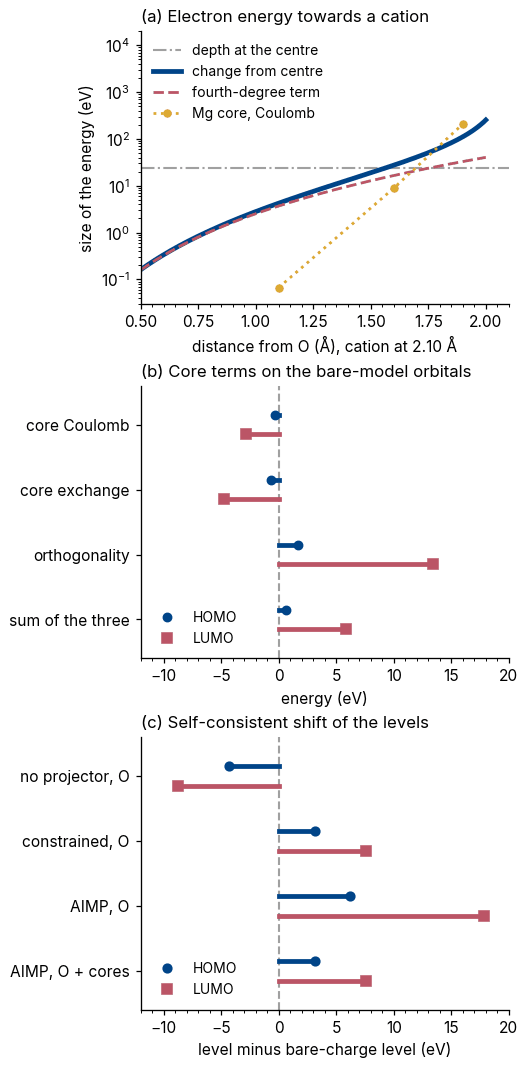

**Exercise**

An oxide ion, O²⁻, sits in a rock-salt array of charges ±2. Its six nearest cations, 2.10 Å away, are either bare +2 charges or Mg²⁺ ions with their core electrons. The levels come from Hartree–Fock calculations with basis functions centred on oxygen.

Panel (a) follows one electron from O towards a cation. The blue curve is the change in its energy in the field of the point charges. The yellow points show the extra attraction of a real Mg core, whose electrons screen the nucleus incompletely at short range.

Panel (b) adds core exchange and orthogonality, the cost of keeping the anion's electrons out of the filled core orbitals. In panel (c), zero is the bare-charge result. "Constrained" contains all three core terms, with orthogonality imposed exactly; take it as the reference. "No projector" omits orthogonality. The AIMP (ab initio model potential) rows replace the exact condition by an energy penalty on overlap with the core, without or with core functions in the basis.

1. Along the line in (a), how far from O does the point-charge energy stay within 10% of its central depth? Compare the core's Coulomb attraction with the blue curve at each yellow point. Where can it be neglected, and where does it dominate?
2. The core attraction weakens steadily with distance from Mg. Use the middle yellow point and the top row of (b) to find an upper limit on the share of a HOMO electron, and of a LUMO electron, lying within 0.5 Å of the six Mg nuclei.
3. Rank bare charges, "no projector" and the two AIMP treatments by their error in the HOMO–LUMO gap.

**Solution**

**1.** One tenth of the depth marked by the grey line is about 2.4 eV. The blue curve reaches this just short of 1 Å, so the inner part of the anion sits in an almost flat well.

At the first yellow point, the core attraction is below 2% of the blue curve and can be dropped. At the second it is about a third. At the third, only 0.2 Å from the nucleus, it is nearly twice as large. The lines cross near 1.8 Å, though the dotted line merely joins three calculated points. The core's Coulomb term is therefore negligible over the inner half of the path and dominant in the last few tenths of an ångström.

**2.** The middle point lies 0.5 Å from Mg, where the attraction is about 9 eV. Anywhere closer it is stronger. If a share $p$ of the electron lies inside the six spheres of this radius, the mean attraction must be at least $9p$ eV. Reading the top row of (b) gives

$$p_{\rm HOMO}\lesssim\frac{0.3}{9}\approx3\%,\qquad p_{\rm LUMO}\lesssim\frac{2.8}{9}\approx31\%.$$

These are ceilings; the true shares may be much smaller, since the attraction rises steeply further in. Yet even the HOMO, with at most a few per cent of its density there, has an orthogonality cost above 1 eV: look at its third bar. A small share of density near a core does not guarantee a small energy.

**3.** In each row of (c), the change in gap is the position of the square minus that of the circle. The reference row gives +4.4 eV, so bare charges make the gap 4.4 eV too small. The other errors follow by comparing each row's separation with this one:

| treatment | gap error (eV) |
|---|---:|
| AIMP, O + cores | about 0 |
| bare charges | −4.4 |
| AIMP, O | about +7 |
| no projector | about −9 |

Adding the two genuine attractions while leaving out orthogonality doubles the error of having no core at all. Panel (b) shows why: each core term shifts the LUMO several times more than the HOMO. The two attractions alone therefore narrow the gap; orthogonality, the only repulsive term, outweighs them and widens it.

The penalty fails in the opposite direction when the basis lacks core functions. Oxygen functions alone cannot form the combinations that avoid the cores, so they pay for their remaining overlap. Supplying the core functions removes nearly all of this error.

This ranking belongs to the oxygen-centred basis used here. Functions that reach farther out lower the reference LUMO by several eV, so these gaps compare treatments of the neighbours and do not predict the gap of a solid.